**Problem.** A model diatomic process gas has two atoms of mass 35 amu each. Assumed parameters are a lower-state quantum $\hbar\omega=$ 60 meV, an upper-curve slope $F=$ 2 eV/Å and a vertical energy $V_0=$ 3.5 eV. Find the continuum profile from $v''=0$ and the smallest discrete model that has its mean, variance and third central moment.

**Conventions.** $x$ is the displacement from the lower equilibrium, $\mu$ the reduced mass, and energies $E$ count from the $v''=0$ level. The lower state is harmonic, the upper curve is $V'=V_0-Fx$ for all $x$, the transition dipole is constant, and rotation is omitted. The profile $P(E)$ is the Franck–Condon density. Define

$$l=\left(\frac{\hbar^2}{2\mu F}\right)^{1/3},\quad t=\frac{\hbar}{2\mu\omega l^2}=\frac{Fl}{\hbar\omega},\quad y=\frac{V_0-E}{Fl}.$$

Here $t=$ 1.30 and $Fl=$ 78.2 meV.

**(a) Overlap.** With $s=x/l$, the energy-normalised upper state is $\mathrm{Ai}(y-s)/(l\sqrt F)$, and $\psi_0\propto e^{-s^2/4t}$. Insert $\mathrm{Ai}(z)=\frac1{2\pi}\int e^{ik^3/3+ikz}dk$. The $s$ integral gives $\sqrt{4\pi t}\,e^{-tk^2}$, and the shift $k=q-it$ completes the cube:

$$\int e^{-s^2/4t}\,\mathrm{Ai}(y-s)\,ds=\sqrt{4\pi t}\;e^{ty+2t^3/3}\,\mathrm{Ai}(y+t^2).$$

Squaring, with the normalisation of both states,

$$P(E)=\frac{\sqrt{8\pi t}}{Fl}\,e^{2ty+4t^3/3}\,\mathrm{Ai}^2(y+t^2).$$

**(b) Two-level model.** By completeness of the upper states, the moments of $P$ are $\langle0|H'^n|0\rangle$, where $H'$ is the upper-state Hamiltonian. In units of $Fl$, $(H'-V_0)/Fl=-d^2/ds^2-s$ has mean $1/(4t)$. Let $K$ be this operator minus its mean. In the lower oscillator states,

$$K|0\rangle=-\sqrt t\,|1\rangle-\frac{\sqrt2}{4t}|2\rangle\equiv\sigma|\chi\rangle,\qquad \sigma^2=t+\frac1{8t^2}.$$

With $K_{11}=1/(2t)$, $K_{22}=1/t$ and $K_{12}=-\sqrt{2t}$,

$$\langle0|K^3|0\rangle=\sigma^2d=-\frac12+\frac1{8t^3},\qquad d=\langle\chi|K|\chi\rangle.$$

In the basis $|0\rangle,|\chi\rangle$ the model is

$$K_2=\begin{pmatrix}0&\sigma\\ \sigma&d\end{pmatrix},\qquad \delta_\pm=\frac d2\pm\sqrt{\frac{d^2}4+\sigma^2},$$

with line weights $w_+=-\delta_-/(\delta_+-\delta_-)$ and $w_-=\delta_+/(\delta_+-\delta_-)$. They satisfy $\sum w\delta=0$, $\sum w\delta^2=\sigma^2$ and $\sum w\delta^3=\sigma^2d$, as required.

The lines lie at $E_\pm=V_0+\hbar\omega/4+Fl\,\delta_\pm$:

- $E_-=$ 3.4098 eV, weight 0.432
- $E_+=$ 3.5950 eV, weight 0.568

**(c) Comparison.** Moments of $(E-V_0)/Fl$:

| Quantity | Airy profile, integrated | Two lines | Reflection Gaussian |
|---|---|---|---|
| Mean | 0.1919 | 0.1919 | 0 |
| Variance | 1.377 | 1.377 | 1.303 |
| Third central moment | −0.4435 | −0.4435 | 0 |

In energy units,

$$\langle E\rangle=V_0+\frac{\hbar\omega}4,\qquad \mathrm{Var}\,E=\frac{F^2\hbar}{2\mu\omega}+\frac{(\hbar\omega)^2}8.$$

The standard deviation is 91.72 meV, against 89.23 meV from reflection.

The plot below shows the Airy profile and the reflection Gaussian for $\hbar\omega=$ 60 meV, $F=$ 2 eV/Å, $V_0=$ 3.5 eV and atoms of 35 amu, with vertical marks at the positions, not the weights, of the two model lines. The Airy profile peaks at a higher energy than the Gaussian, and the two lines lie on either side of its maximum.

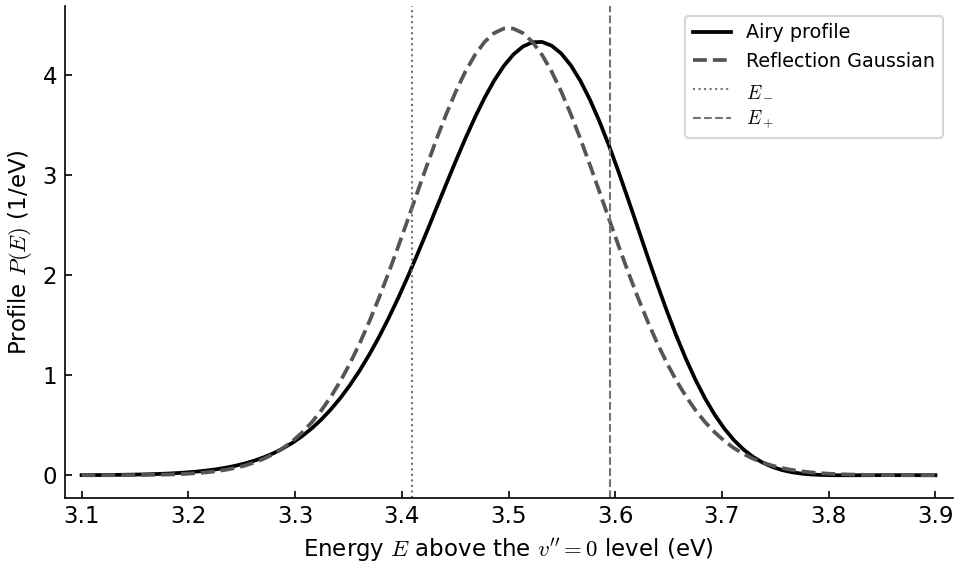

**(d) Reflection limit.** Put $y=\sqrt t\,u$ and use $\mathrm{Ai}(z)\sim e^{-2z^{3/2}/3}/(2\sqrt\pi\,z^{1/4})$. For $t\to\infty$ at fixed $u$,

$$Fl\,P=\frac{e^{-u^2/2}}{\sqrt{2\pi t}}\left[1+t^{-3/2}\left(\frac{u^3}{12}-\frac u2\right)+O(t^{-3})\right].$$

The leading term is the reflection Gaussian, with variance $t$ in $y$. The bracket gives its first correction.